## Problem

The stretch of a Si–H bond on a hydrogen-passivated silicon surface is modelled as one-dimensional motion in a Morse potential,

$$V(x)=D\,(1-e^{-ax})^2,\qquad \mu(x)=\mu_e+gx,\qquad g>0,$$

where $x$ is the bond extension. The reduced mass $m$ follows from $m_{\rm Si}=$ 27.977 amu and $m_{\rm H}=$ 1.008 amu. The following data were made for the exercise and rounded; the errors are independent standard deviations.

| Quantity | Value |
|---|---|
| $d_1=\lvert\langle 10\vert\mu\vert 9\rangle\rvert$ | 0.233 ± 0.002 debye |
| $d_3=\lvert\langle 11\vert\mu\vert 8\rangle\rvert$ | 0.0168 ± 0.0002 debye |
| wavenumber $\tilde\nu$ of $9\to10$ | 1382 ± 1 cm⁻¹ |

Find $D$, $a$ and $g$ with their errors.

## Solution

**1. Matrix elements.** Let $t=0$ at the outer turning point $r_n$. Between the turning points, with speed $v$ and period $T$,

$$\psi_n\approx\frac{2}{\sqrt{Tv}}\cos\!\Big(\frac1\hbar\int_x^{r_n}p_n\,dx'-\frac{\pi}{4}\Big).$$

In $\psi_{n+k}\psi_n$, drop the rapidly oscillating sum-phase term. Expanded about the mean action $\hbar J$, $J=n+\tfrac{k+1}{2}$, the phase difference is $k\omega t$; its second-order term cancels. For smooth $f$ and $k\ll n$,

$$\langle n+k|f|n\rangle\approx\frac1T\int_0^T f(x(t))\,e^{-ik\omega t}\,dt\;\Big|_{J}.$$

Both measured elements have $J=10$, so they belong to one orbit.

**2. Morse orbit.** Define $\omega_0=a\sqrt{2D/m}$, $\lambda=\sqrt{2mD}/(\hbar a)$ and $s=\sqrt{E/D}$. Energy conservation gives

$$e^{ax}=\frac{1+s\cos\omega t}{1-s^2},\qquad \omega=\omega_0\sqrt{1-s^2},\qquad J=\lambda\big(1-\sqrt{1-s^2}\big).$$

Put $s=2q/(1+q^2)$ with $0<q<1$. Then $1+s\cos\theta=|1+qe^{i\theta}|^2/(1+q^2)$, and the logarithmic series yields

$$\langle n+k|x|n\rangle\approx\frac{(-1)^{k+1}q^k}{ka}.$$

The constant $\mu_e$ drops out by orthogonality. Hence $d_1=gq/a$ and $d_3=gq^3/(3a)$.

**3. Inversion.** With $Q=q^2$,

$$Q=\frac{3d_3}{d_1},\qquad \lambda=\frac{J(1+Q)}{2Q},\qquad \omega_0=\omega\,\frac{1+Q}{1-Q}.$$

The energy is quadratic in $J$, so the central difference gives $\omega=2\pi c\tilde\nu$ without further error. From $D=\hbar\omega_0\lambda/2$, $a^2=m\omega_0/(\hbar\lambda)$ and $g=ad_1/q$,

$$D=\frac{\hbar\omega J(1+Q)^2}{4Q(1-Q)},\quad a=\sqrt{\frac{2m\omega Q}{\hbar J(1-Q)}},\quad g=d_1\sqrt{\frac{2m\omega}{\hbar J(1-Q)}}.$$

Numerically, $Q=$ 0.216 and $\lambda=$ 28.1.

**4. Errors.** Let $r_1,r_3,r_\nu$ be the relative data errors, and $r_Q^2=r_1^2+r_3^2$. Logarithmic differentiation gives, to first order,

$$\Big(\frac{\delta D}{D}\Big)^2=r_\nu^2+\Big(\frac{3Q-1}{1-Q^2}\Big)^2r_Q^2,\qquad
\Big(\frac{\delta a}{a}\Big)^2=\frac{r_\nu^2}{4}+\frac{r_Q^2}{4(1-Q)^2}.$$

Since $g$ contains $d_1$ both directly and through $Q$, these contributions are combined before squaring:

$$\Big(\frac{\delta g}{g}\Big)^2=\frac{r_\nu^2}{4}+(1-b)^2r_1^2+b^2r_3^2,\qquad b=\frac{Q}{2(1-Q)}.$$

**5. Result for the model bond.**

| Parameter | Value |
|---|---|
| $D$ | 3.74 ± 0.02 eV |
| $a$ | 1.484 ± 0.014 Å⁻¹ |
| $g$ | 0.743 ± 0.006 debye/Å |

The errors shown carry the data errors alone.

How strongly does each parameter depend on the weak matrix element $d_3$? The plot shows $D$, $a$ and $g$, each divided by its value in the table, as $d_3$ is varied with $d_1=$ 0.233 debye and $\tilde\nu=$ 1382 cm⁻¹ held fixed. At the measured $d_3$ the curve of $a$ is the steepest and that of $g$ the flattest, while $D$ falls towards a shallow minimum at $Q=1/3$, where $d_3=$ 0.0259 debye.

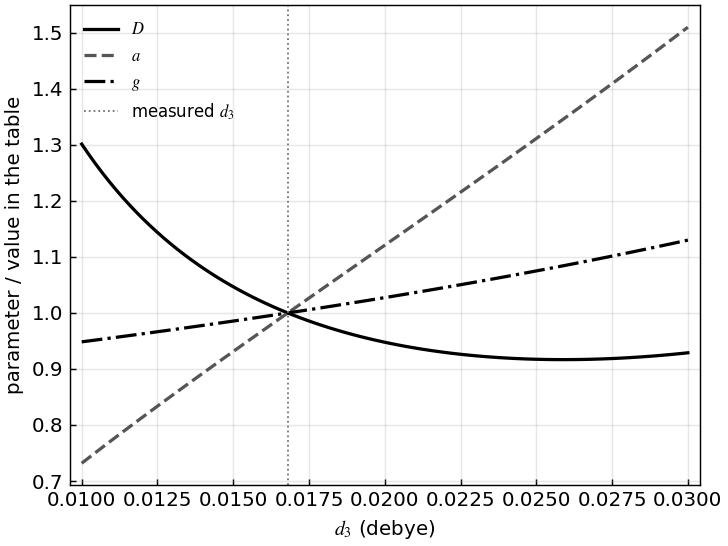

**6. Check.** Integration with the quantum Morse eigenfunctions at these parameters gives $d_1=$ 0.2329 debye and $d_3=$ 0.01666 debye. Both agree with the data within one standard deviation.